## Appendix: Cubic elastic constants from sound speeds along symmetry axes

**Conventions.** The Cartesian axes 1, 2, 3 lie along the cube edges, and $\partial_i$ is the derivative with respect to $x_i$. The displacement is $\mathbf u$, the strain is $\varepsilon_{ij}=\tfrac12(\partial_i u_j+\partial_j u_i)$, and $\rho$ is the mass density. The unit vector $\mathbf n$ gives the direction of propagation and $v$ the phase speed. The quantity $M=\rho v^2$ is called the wave modulus. A wave is longitudinal if $\mathbf u\parallel\mathbf n$ and transverse if $\mathbf u\perp\mathbf n$.

**Premises.** The crystal is a uniform, linear elastic continuum without static stress, damping or piezoelectric coupling. The constants $C_{11}$, $C_{12}$, $C_{44}$ are those that relate stress to strain during the wave motion. For a cubic crystal,

$$\sigma_{11}=C_{11}\varepsilon_{11}+C_{12}(\varepsilon_{22}+\varepsilon_{33}),\qquad \sigma_{12}=2C_{44}\varepsilon_{12},$$

and the other components follow by permuting the axes.

### Problem 1. The wave equation as an eigenvalue problem

Insert the plane wave $\mathbf u=\mathbf U\sin(k\,\mathbf n\cdot\mathbf r-\omega t)$ into the equation of motion and find the matrix whose eigenvalues are the wave moduli.

**Solution.** Newton's law for a volume element is $\rho\,\partial_t^2u_i=\sum_j\partial_j\sigma_{ij}$. With the stresses above, its first component reads

$$\rho\,\partial_t^2u_1=C_{11}\partial_1^2u_1+C_{44}(\partial_2^2+\partial_3^2)u_1+(C_{12}+C_{44})\,\partial_1(\partial_2u_2+\partial_3u_3).$$

For the plane wave, $\partial_i\partial_j$ multiplies $\mathbf u$ by $-k^2n_in_j$, and $\partial_t^2$ multiplies it by $-\omega^2$. Division by $-k^2$ and use of $v=\omega/k$ give

$$\rho v^2U_1=\left[C_{11}n_1^2+C_{44}(n_2^2+n_3^2)\right]U_1+(C_{12}+C_{44})\,n_1(n_2U_2+n_3U_3).$$

Since $n_2^2+n_3^2=1-n_1^2$, this equation and its two permutations combine into $\Gamma\mathbf U=\rho v^2\,\mathbf U$ with

$$\Gamma_{ij}=C_{44}\,\delta_{ij}+(C_{12}+C_{44})\,n_in_j+(C_{11}-C_{12}-2C_{44})\,n_i^2\,\delta_{ij}.$$

The matrix is real and symmetric, so each direction has three mutually perpendicular displacement vectors. The sum of the three wave moduli is the trace,

$$\sum M=C_{11}+2C_{44},$$

which does not depend on $\mathbf n$.

### Problem 2. Propagation along [100]

Find the three wave moduli for $\mathbf n=(1,0,0)$.

**Solution.** The products $n_in_j$ with $i\neq j$ vanish, so $\Gamma$ is diagonal with the entries $C_{11}$, $C_{44}$, $C_{44}$. The longitudinal wave has

$$M=C_{11},$$

and every transverse wave has

$$M=C_{44},$$

whatever its displacement direction in the (100) plane. The constant $C_{12}$ does not enter, so speeds along [100] cannot determine it.

### Problem 3. Propagation along [110]

Find the wave moduli and displacement directions for $\mathbf n=(1,1,0)/\sqrt2$.

**Solution.** Here $n_1^2=n_2^2=n_1n_2=\tfrac12$ and $n_3=0$, hence

$$\Gamma=\frac12\begin{pmatrix}C_{11}+C_{44}&C_{12}+C_{44}&0\\ C_{12}+C_{44}&C_{11}+C_{44}&0\\ 0&0&2C_{44}\end{pmatrix}.$$

The upper block has equal diagonal entries, so its eigenvectors are the sum and the difference of the first two unit vectors. The three modes are:

- displacement along [110], longitudinal: $M_L=\tfrac12(C_{11}+C_{12}+2C_{44})$;
- displacement along [001], transverse: $M_z=C_{44}$;
- displacement along $[1\bar10]$, transverse: $M_p=\tfrac12(C_{11}-C_{12})$.

### Problem 4. Propagation along [111]

Find the wave moduli for $\mathbf n=(1,1,1)/\sqrt3$. Can speeds along this axis alone determine the three constants?

**Solution.** All products $n_in_j$ equal $\tfrac13$. The diagonal entries of $\Gamma$ are $d=\tfrac13(C_{11}+2C_{44})$ and the off-diagonal entries are $e=\tfrac13(C_{12}+C_{44})$. The vector $(1,1,1)$ has the eigenvalue $d+2e$, and every vector perpendicular to it has the eigenvalue $d-e$. The longitudinal wave therefore has

$$M=\tfrac13(C_{11}+2C_{12}+4C_{44}),$$

and both transverse waves have

$$M=\tfrac13(C_{11}-C_{12}+C_{44})=\tfrac13(2M_p+M_z).$$

The transverse modulus along [111] is thus a weighted mean of the two transverse moduli along [110]. The axis supplies two linear equations for three unknowns, so it cannot determine all three constants.

### Problem 5. Inversion of the [110] data

Express the constants by $M_L$, $M_z$ and $M_p$. Then suppose that the longitudinal speed is identified, but that nobody recorded which transverse speed belongs to which displacement direction. What remains determined?

**Solution.** The three relations of Problem 3 are linear, and the determinant of their coefficients has the magnitude $\tfrac12$. The solution is therefore unique. From $C_{11}+C_{12}=2(M_L-M_z)$ and $C_{11}-C_{12}=2M_p$ it follows that

$$C_{11}=M_L-M_z+M_p,\qquad C_{12}=M_L-M_z-M_p,\qquad C_{44}=M_z.$$

Three speeds along [110] thus fix all three constants, given the density and the displacement direction of each wave.

If the transverse labels are unknown, exchanging $M_z$ and $M_p$ gives a second candidate. The expression for $C_{12}$ is symmetric under this exchange, so $C_{12}$ stays the same. The other two constants become

$$C_{11}'=M_L-M_p+M_z,\qquad C_{44}'=M_p.$$

The Zener ratio

$$A=\frac{2C_{44}}{C_{11}-C_{12}}=\frac{M_z}{M_p}$$

turns into $1/A$. Knowing that $A<1$ resolves the ambiguity: the slower transverse wave along [110] is then the one with displacement along [001], and it gives $C_{44}$. One transverse speed along [100] resolves it too if $M_z\neq M_p$, because its modulus is $C_{44}$ for every displacement direction.

The bulk modulus distinguishes the candidates as well. A uniform strain $\varepsilon$ along each axis changes the volume by the fraction $3\varepsilon$ to first order and produces the normal stress $(C_{11}+2C_{12})\varepsilon$. Hence

$$B=\tfrac13(C_{11}+2C_{12})=M_L-M_z-\tfrac13M_p,\qquad B-B'=\tfrac23(M_p-M_z),$$

where $B'$ belongs to the exchanged labels. For $A<1$ the correct assignment has the larger bulk modulus.

Mechanical stability requires a positive strain energy for every nonzero strain. The matrix that couples the three normal strains has the eigenvalue $C_{11}+2C_{12}$ once and $C_{11}-C_{12}$ twice, while the shear strains contribute $C_{44}$. The conditions are therefore

$$C_{11}+2C_{12}>0,\qquad C_{11}-C_{12}>0,\qquad C_{44}>0.$$

### Problem 6. Sound speeds of KCl

Calculate the Zener ratio and the speeds along the three axes for KCl in the rock salt structure. The compiled elastic constants are $C_{11}=$ 40.78 GPa, $C_{12}=$ 6.9 GPa and $C_{44}=$ 6.33 GPa (Oses 2018, temperature not stated). The compiled lattice constant is $a=$ 6.29 Å (Wikipedia, 300 K). The atomic masses are 39.098 amu for K and 35.45 amu for Cl. Take the constants and the density to describe the same state of the crystal.

**Solution.** The cubic cell holds four formula units, so

$$\rho=\frac{4(m_{\rm K}+m_{\rm Cl})}{a^3},$$

which is 1990 kg/m³. The Zener ratio is $A=$ 0.374, which is below one. The speeds follow from $v=\sqrt{M/\rho}$:

| Propagation | Displacement | $M$ (GPa) | $v$ (m/s) |
|---|---|---|---|
| [100] | [100] | 40.78 | 4527 |
| [100] | any in (100) | 6.33 | 1784 |
| [110] | [110] | 30.2 | 3894 |
| [110] | [001] | 6.33 | 1784 |
| [110] | $[1\bar10]$ | 16.9 | 2918 |
| [111] | [111] | 26.6 | 3659 |
| [111] | any in (111) | 13.4 | 2595 |

The order of the longitudinal speeds follows from the Zener ratio. Subtraction of the longitudinal moduli gives

$$M_{[100]}-M_{[110]}=\tfrac12(C_{11}-C_{12})(1-A),\qquad M_{[110]}-M_{[111]}=\tfrac16(C_{11}-C_{12})(1-A).$$

For a stable crystal with $A<1$ both differences are positive. The longitudinal speed therefore falls from [100] through [110] to [111], as in the table.

The speed of the fastest wave has its minimum along [111]. The curves give the three speeds from the eigenvalues of $\Gamma$ as $\mathbf n$ turns in the $(1\bar10)$ plane from [001], which is equivalent to [100], through [111] to [110], with $C_{11}=$ 40.78 GPa, $C_{12}=$ 6.9 GPa, $C_{44}=$ 6.33 GPa and the density held fixed. The two slower waves have equal speeds along [001] and [111] but different speeds along [110].

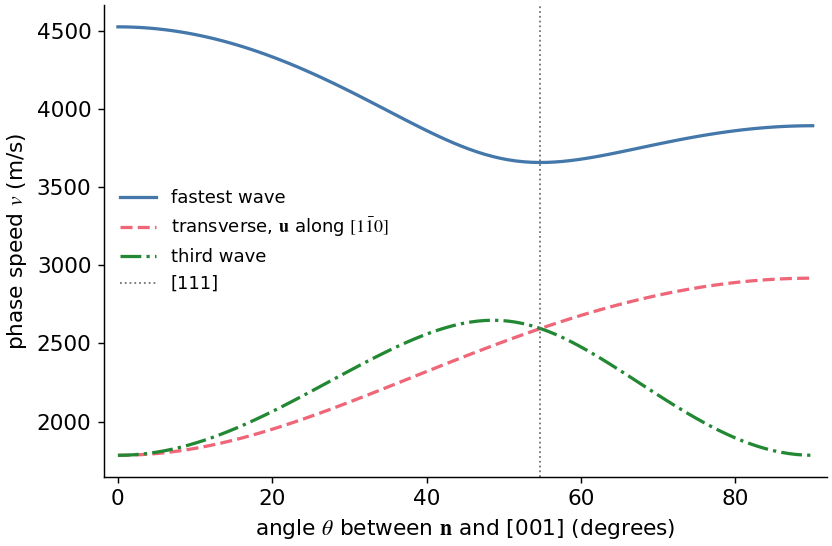

### Problem 7. Elastic constants of KCl from three readings

The following readings are made up for this exercise by rounding the [110] speeds of Problem 6 to the nearest 10 m/s. The longitudinal speed is 3890 m/s, and the two transverse speeds are 1780 m/s and 2920 m/s. The transverse displacement directions are not recorded. Recover the constants with the density of Problem 6, and bound the effect of the rounding.

**Solution.** The wave moduli are 30.1 GPa for the longitudinal wave, 6.30 GPa for the slow transverse wave and 17.0 GPa for the fast one. The two possible assignments give:

| Quantity | Slow wave along [001] | Fast wave along [001] |
|---|---|---|
| $C_{11}$ (GPa) | 40.8 | 19.4 |
| $C_{12}$ (GPa) | 6.84 | 6.84 |
| $C_{44}$ (GPa) | 6.30 | 17.0 |
| $A$ | 0.372 | 2.69 |
| $B$ (GPa) | 18.1 | 11.0 |

Both candidates satisfy the three stability conditions, so stability does not select between them. The Zener ratio of KCl is below one, which selects the first column. The compiled bulk modulus of 18.2 GPa (Cormac Toher 2017) supports the same choice, since it lies closer to the first value of $B$ than to the second.

Let $\delta$ be half the rounding step. Each unrounded speed differs from its reading $r$ by at most $\delta$, so its square differs from $r^2$ by at most $2r\delta+\delta^2$. Both $C_{11}$ and $C_{12}$ contain the three wave moduli with coefficients $+1$ or $-1$. At fixed density their rounding errors therefore obey the same bound,

$$|\Delta C_{11}|,\ |\Delta C_{12}|\ \le\ \rho\sum_{r}(2r\delta+\delta^2),$$

where the sum runs over the three readings. The bound is 0.17 GPa. This is 0.42 percent of $C_{11}$ but 2.5 percent of $C_{12}$, because the same absolute bound is divided by a smaller constant.

The [110] readings thus return $C_{11}=$ 40.8 GPa, $C_{12}=$ 6.84 GPa and $C_{44}=$ 6.30 GPa. The first two agree with the compiled constants within the rounding bound, and $C_{44}$ agrees within its own bound $\rho(2r\delta+\delta^2)$, taken for the slow transverse reading.